# Thermal lag of a wafer on a ramped susceptor: limits and scaling

## 1. Premises

- The wafer is a laterally uniform slab of thickness $h$, density $\rho$, specific heat $c$ and conductivity $k$. Its heat capacity per area is $C=\rho ch$.
- Its lower face sees the susceptor across a gap $g$ of stagnant, transparent gas of conductivity $k_g$. The gas obeys Fourier's law with no temperature jump at the walls.
- The facing surfaces are opaque, gray, diffuse parallel planes with emissivities $e_s$ (susceptor) and $e_w$ (wafer).
- These parameters do not depend on temperature. The upper face is adiabatic, except in Section 7.
- The susceptor temperature is $T=T_0+bt$ with $b>0$. The wafer starts at $T_0$ and lags by $\theta=T-T_w$.

With $\sigma$ the Stefan–Boltzmann constant, conduction and the parallel-plate radiation law give the flux into the wafer:

$$q=\frac{k_g}{g}(T-T_w)+\sigma\bar e\,(T^4-T_w^4),\qquad \bar e=\frac{1}{1/e_s+1/e_w-1}.$$

Define $H_g=k_g/g$, $H_r=4\sigma\bar eT^3$, $H=H_g+H_r$ and the radiative share $f=H_r/H$. Substituting $T_w=T-\theta$,

$$q=H\theta\left[1-f\left(\frac{3\theta}{2T}-\frac{\theta^2}{T^2}+\frac{\theta^3}{4T^3}\right)\right].\tag{1}$$

**Model.** A gallium arsenide wafer on graphite in nitrogen is represented by assumed round parameters; all numerical results are the model's.

| Part | Assumed values |
|---|---|
| Wafer | $\rho$ = 5300 kg/m³, $c$ = 400 J/(kg K), $k$ = 15 W/(m K), $h$ = 600 µm |
| Gap | $k_g$ = 0.07 W/(m K), $g$ = 100 µm |
| Surfaces | $e_s$ = 0.8, $e_w$ = 0.7 |

The ramp starts at 700 K, runs at 10 K/s and is examined at $T$ = 1000 K. Then $C$ = 1272 J/(m² K), $\bar e$ = 0.596, $H_g$ = 700 W/(m² K) and $H_r$ = 135 W/(m² K).

## 2. Dimensional analysis

The eight quantities $\theta,t,b,T,C,H_g,H_r,k/h$ contain three dimensions: temperature, time and energy per area. Buckingham's theorem leaves five groups. Take as time scale

$$\tau=\frac CH=\frac{\rho ch}{k_g/g+4\sigma T^3/(1/e_s+1/e_w-1)}.\tag{2}$$

Then $\theta/(b\tau)$ is a function of four groups:

| Group | Compares | Model value |
|---|---|---|
| $s=t/\tau$ | elapsed time with response time | 19.7 |
| $N=H_r/H_g$ | radiation with gas conduction | 0.193 |
| $\beta=b\tau/T$ | rise during $\tau$ with temperature | 0.0152 |
| $\mathrm{Bi}=Hh/k$ | wafer resistance with gap resistance | 0.0334 |

The radiative share is $f=N/(1+N)$ = 0.162.

## 3. Time: the basic result

For $\mathrm{Bi}\to0$ the wafer is isothermal, and energy balance gives

$$C\left(b-\frac{d\theta}{dt}\right)=q.\tag{3}$$

For $\beta\to0$ at fixed $s$, both $\theta/T$ and the relative change of $H$ vanish. Thus $q=H\theta$ with constant $H$, and $\tau\dot\theta+\theta=b\tau$. With $\theta(0)=0$,

$$\theta=b\tau\,[1-\exp(-s)].\tag{4}$$

- $s\ll1$: $\theta\simeq bt(1-s/2)$. The leading term is the susceptor's own rise and is independent of the gap.
- $s\gg1$: $\theta\to b\tau$, with relative deficit $\exp(-s)$. The settled lag drives the flux $Cb$ that keeps the wafer on the ramp.
- The asymptotes $bt$ and $b\tau$ cross at $s=1$.

In the model $\tau$ = 1.52 s and $b\tau$ = 15.2 K. The deficit in (4) falls to $\delta$ = 0.01 after $\tau\ln(1/\delta)$ = 7.01 s.

## 4. Gap and temperature: conduction against radiation

Write (2) as $\tau=(C/H_g)/(1+N)$ and expand the geometric series.

- $N\ll1$: $\tau\simeq(Cg/k_g)(1-N)$. The leading term is proportional to $g$ and independent of temperature and emissivity.
- $N\gg1$: $\tau\simeq[C/(4\sigma\bar eT^3)](1-1/N)$. The leading term scales as $T^{-3}$ and is independent of the gap.

The crossover $N=1$ lies at

$$g_\times=\frac{k_g}{4\sigma\bar eT^3}\qquad\text{or}\qquad T_\times=\left(\frac{k_g}{4\sigma\bar eg}\right)^{1/3}.$$

At 1000 K, $g_\times$ = 518 µm, and widening the gap raises $\tau$ toward the bound $C/H_r$ = 9.41 s. For a gap of 1000 µm, $T_\times$ = 803 K.

| $g$ (µm) | $N$ | $\tau$ (s) | $b\tau$ (K) |
|---|---|---|---|
| 30 | 0.0579 | 0.515 | 5.15 |
| 100 | 0.193 | 1.52 | 15.2 |
| 300 | 0.579 | 3.45 | 34.5 |
| 1000 | 1.93 | 6.20 | 62.0 |

Differentiating (2) gives the local scaling exponents:

$$\frac{\partial\ln\tau}{\partial\ln g}=1-f,\qquad\frac{\partial\ln\tau}{\partial\ln T}=-3f,\qquad\frac{\partial\ln\tau}{\partial\ln e_w}=-\frac{f\bar e}{e_w}.\tag{5}$$

Their model values are 0.838, −0.485 and −0.138. The lag of this wafer therefore responds more strongly to a fractional change of gap than to an equal one of its emissivity.

The time constant follows the conduction line $Cg/k_g$ at narrow gaps, almost regardless of temperature, and bends toward the radiation bound $C/H_r$ around $g_\times$, where it is half of either limit. The curves show (2) against $g$ for the model wafer at 1000 K and 700 K, on logarithmic axes, so their slope is the exponent $1-f$ of (5). At the lower temperature radiation is weaker, and the bend moves from 518 µm out to 1.51 mm.

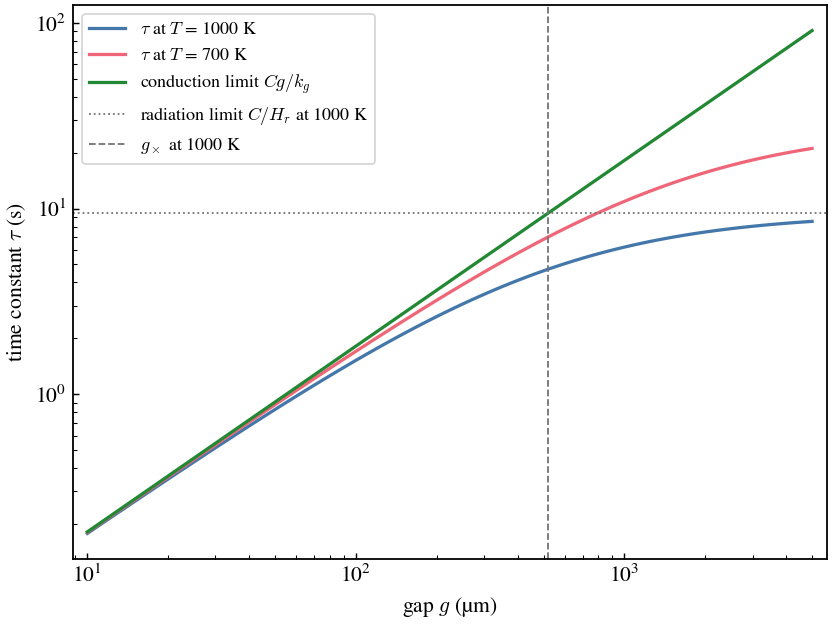

## 5. Ramp rate: how constant is $H$?

**Slow ramp, $\beta\ll1$.** Small differences between solutions of (3) decay at the rate $H(T_w)/C\ge1/\tau(T_0)$, so the start is forgotten for $t\gg\tau(T_0)$. In the model $t/\tau(T_0)$ = 17.6.

Try $\theta=b\tau(1+a\beta)$ with $\tau$ taken at the current $T$. Two terms arise at first order.

1. The time constant drifts. By (5), $\dot\theta=b^2\,d\tau/dT=-3f\beta b$, so the left side of (3) is $Cb(1+3f\beta)$.
2. The radiation law is curved. By (1), the right side is $Cb(1+a\beta-\tfrac32f\beta)$.

Equating them gives $a=9f/2$:

$$\theta=b\tau\left[1+\tfrac92f\beta+O(\beta^2)\right].\tag{6}$$

Both terms increase the lag, and both vanish without radiation. The correction is 1.11 % in the model. It equals $\delta$ at $b=2\delta T/(9f\tau)$ = 9.02 K/s.

**Fast ramp, $\beta\gg1$.** Since $T_0/T=1-\beta s>0$, we have $s<1/\beta$: the wafer is still in its transient. At fixed $T_0$ and $T$, write (3) as $Cb\,dT_w/dT=q$. Setting $T_w=T_0$ in $q$ and integrating gives

$$\theta=T-T_0-\frac{1}{Cb}\left[\frac{H_g}{2}(T-T_0)^2+\sigma\bar e\left(\frac{T^5-T_0^5}{5}-T_0^4(T-T_0)\right)\right]+O(b^{-2}).$$

The lag saturates at the span of the ramp. The asymptotes $b\tau$ and $T-T_0$ cross at $b_\times=(T-T_0)/\tau$ = 197 K/s.

## 6. Thickness: conduction inside the wafer

Hold $H$ constant and let Bi be arbitrary. Let $\xi$ be the depth in units of $h$, zero at the upper face. Then

$$C\,\partial_tT_w=\frac kh\,\partial_\xi^2T_w,\qquad\partial_\xi T_w\big|_0=0,\qquad\frac kh\,\partial_\xi T_w\big|_1=H\theta(1).$$

After the transient every plane rises at the rate $b$. Two integrations give the profile and its mean:

$$\theta(\xi)=b\tau\left[1+\tfrac12\mathrm{Bi}\,(1-\xi^2)\right],\qquad\bar\theta=b\tau\left(1+\tfrac13\mathrm{Bi}\right).\tag{7}$$

The heated face lags by $b\tau$ at any Bi. The transient consists of modes $\cos\lambda\xi$ with $\lambda\tan\lambda=\mathrm{Bi}$. The slowest decays in the time $\tau_1=t_d/\lambda_1^2$, where $t_d=\rho ch^2/k=\tau\,\mathrm{Bi}$.

- $\mathrm{Bi}\ll1$: $\lambda_1^2+\lambda_1^4/3\simeq\mathrm{Bi}$ gives $\tau_1\simeq\tau(1+\mathrm{Bi}/3)$. The mean lag scales as $h$.
- $\mathrm{Bi}\gg1$: $\lambda_1\simeq(\pi/2)(1-1/\mathrm{Bi})$ gives $\tau_1\simeq(4t_d/\pi^2)(1+2/\mathrm{Bi})$. The mean lag $(bt_d/3)(1+3/\mathrm{Bi})$ scales as $h^2$.
- The two parts of $\bar\theta$ are equal at $\mathrm{Bi}=3$, or $h_\times=3k/H$ = 53.9 mm.

In the model $t_d$ = 50.9 ms, and the two faces differ by $b\tau\,\mathrm{Bi}/2$ = 0.254 K. Adding the first-order terms of (6) and (7) gives the settled mean lag

$$\bar\theta\simeq b\tau\left(1+\tfrac92f\beta+\tfrac13\mathrm{Bi}\right),$$

which is 15.6 K, against 15.2 K from $b\tau$ alone.

## 7. Loss through the upper face

Return to an isothermal wafer with constant $H$. Let the upper face lose $H_t(T_w-T_a)$ to surroundings at $T_a<T$, with $H_t$ constant. This adds the groups $\Lambda=H_t/H$ and $T_a/T$:

$$\tau\dot T_w=T-T_w-\Lambda(T_w-T_a).$$

The transient decays in the time $\tau/(1+\Lambda)$. A trial solution linear in $t$ has slope $b/(1+\Lambda)$ and gives

$$\theta=\frac{\Lambda}{1+\Lambda}(T-T_a)+\frac{b\tau}{(1+\Lambda)^2}.\tag{8}$$

The first term is a static offset that persists at $b=0$; the second is the ramp lag.

- $\Lambda\ll1$: $\theta\simeq b\tau+\Lambda(T-T_a-2b\tau)$.
- $\Lambda\gg1$: $\theta\simeq(T-T_a)(1-1/\Lambda)$. The wafer stays near $T_a$.
- The two terms of (8) are equal when $\Lambda(1+\Lambda)=r$, with $r=b\tau/(T-T_a)$. Hence $\Lambda_\times=\tfrac12(\sqrt{1+4r}-1)$, which tends to $r$ for small $r$.

For $T_a$ = 300 K, $\Lambda_\times$ = 0.0213, or $H_t$ = 17.8 W/(m² K). An assumed $H_t$ = 50 W/(m² K) gives $\Lambda$ = 0.0599. The offset, 39.5 K, then exceeds the ramp lag, 13.6 K, although $\Lambda$ is below one tenth. For small $r$, identifying the whole temperature difference with $b\tau$ thus requires $\Lambda\ll r$, in addition to the premises $t\gg\tau(T_0)$, $\beta\ll1$ and $\mathrm{Bi}\ll1$.